Iron in growing polysilicon: predicting the grain-boundary capacity

A layer of heavily phosphorus-doped polysilicon holds iron inside its grains and on their boundaries. We derive how this capacity falls as the grains grow, then change one condition at a time. At each "Predict", choose a sign and a rough size before reading on.

The model

Grains of size g have boundary area s/g per volume. The grains are assumed to be cubes, whose six faces are each shared by two grains, so s = 3. The boundaries are planes with N_b iron sites per area, and the interiors have N sites per volume. An iron atom has free energy G_l on an interior site of the doped lattice and G_b on a boundary site. The binding free energy E = G_l − G_b is positive for an attracting boundary.

Assume independent, singly occupiable sites and iron in equilibrium at chemical potential μ throughout the layer. At temperature T, with Boltzmann constant k_B, a site of free energy G has occupancy θ = 1/[1 + exp((G − μ)/(k_B T))]. In the dilute limit, θ ≪ 1 on both kinds of site, this gives θ_b/θ_l = exp(E/(k_B T)).

The interiors hold c = Nθ_l atoms per volume, and the whole layer holds C = c + (s/g)N_b θ_b. The layer coefficient is therefore

k = C/c = 1 + X,   X = (s N_b/(g N)) exp(E/(k_B T)).   (1)

The excess capacity X counts boundary iron atoms per interior iron atom.

Let the grains keep their shape and grow, unhindered by iron or by the layer's surfaces, at the rate dg/dt = A/(2g). At constant temperature, integration from the initial size g₀ gives g² = g₀² + At. With N_b, N and E constant, X falls from its initial value X₀ as

X = X₀(1 + u)^(−1/2),   u = At/g₀².   (2)

Define f = At/g² = u/(1 + u), the share of g² produced by growth. Differentiating ln X at fixed s, N_b and N gives our tool for prediction:

d ln X = d(E/(k_B T)) − (f/2) d ln(At) − (1 − f) d ln g₀.   (3)

The reference anneal

Anneal for 600 s at 1000 °C. The assumed parameters are g₀ = 50 nm, A = 100 nm²/s, N_b = 10¹⁴ cm⁻², N = 5 × 10²² cm⁻³ and E = 1.2 eV. All numerical results belong to this model.

Here u = 24 and f = 0.96. The grains reach 250 nm, X falls from 67.5 to 13.5, and the final k is 14.5. Each change below starts afresh from this anneal, and a prime marks the changed value.

Change 1: faster growth

Suppose extra phosphorus quadruples A and leaves the other parameters unchanged.

Predict: does X fall to a quarter?

With f near 1, equation (3) makes X vary nearly as A^(−1/2), so expect about a half. Equation (2) gives

X′/X = √[(1 + u)/(1 + 4u)] = 0.508,

and k′ = 7.86. Quadrupling the time has the same effect, because A and t enter through their product.

Change 2: finer starting grains

Halve g₀, which doubles X₀.

Predict: how much of that gain survives the anneal?

The sign is positive, but the sensitivity to g₀ carries the small weight 1 − f = 0.040. Expect a few percent at most. The calculation gives

X′/X = √[(1 + u)/(1/4 + u)] = 1.015,

a gain of 1.5 %. The finer grains lose their advantage early: X halves at u = 3, that is at t = 3g₀²/A, which drops from 75 s to 18.75 s. Even as g₀ → 0, the ratio X′/X is bounded by f^(−1/2) = 1.021.

Change 3: a hotter anneal

Raise T by 50 K. Take E independent of temperature and A ∝ exp(−Q/(k_B T)), with an assumed activation energy Q = 3 eV.

Predict: do binding and growth oppose each other, and which matters more?

Heating lowers the Boltzmann factor and also speeds the loss of boundary area, so both reduce X. Equation (3) becomes

d ln X/dT = −(E + fQ/2)/(k_B T²).

Since fQ/2 = 1.44 eV exceeds E, growth contributes more. The slope is −1.89 % per kelvin, and extrapolating ln X linearly predicts X′/X ≈ 0.389.

In the full calculation, A rises by a factor a = 2.81. Growth then contributes √[(1 + u)/(1 + au)] = 0.604, and binding contributes exp[(E/k_B)(1/T′ − 1/T)] = 0.661. Their product is X′/X = 0.400, giving k′ = 6.40. Shortening the anneal to t/a = 213 s removes the extra growth but leaves the binding loss.

Change 4: more attractive interiors

Suppose extra phosphorus instead lowers G_l by an assumed Δ = 0.2 eV, leaving G_b, A and the site densities unchanged. Let a reservoir of iron hold μ fixed.

Predict: does k rise or fall, and does the layer hold more or less iron?

E is measured from the interior, so it drops by Δ and k falls. Yet the boundary occupancy depends on μ − G_b, which has not moved, while c rises by the factor p = exp(Δ/(k_B T)) = 6.19. The layer must gain iron. The gain is diluted because the interiors initially hold just the fraction 1/k of the total.

Equation (1) gives X′/X = 1/p = 0.162 and k′ = 3.18, whereas

C′/C = (p + X)/(1 + X) = 1 + (p − 1)/k = 1.36.

The layer holds 36 % more iron although its coefficient has fallen, because the interior concentration against which k is defined has risen.

The anneal time t is varied in the plot, which follows X for the reference parameters and for each of the four changes alone, with the vertical line at the 600 s used above. Finer starting grains double X at first but then rejoin the reference curve, whereas faster growth starts on that curve and ends a factor of two below it. Heating lowers X from the outset and more strongly once the grains grow, more attractive interiors divide it by p = 6.19 throughout, and at long times every curve falls as t^(−1/2).

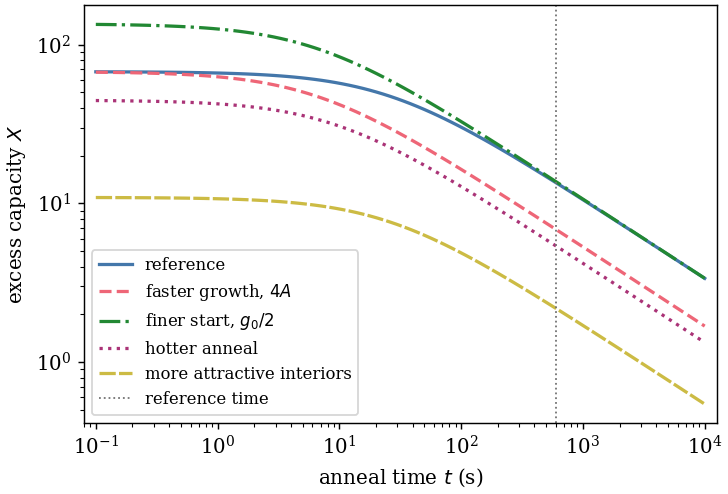

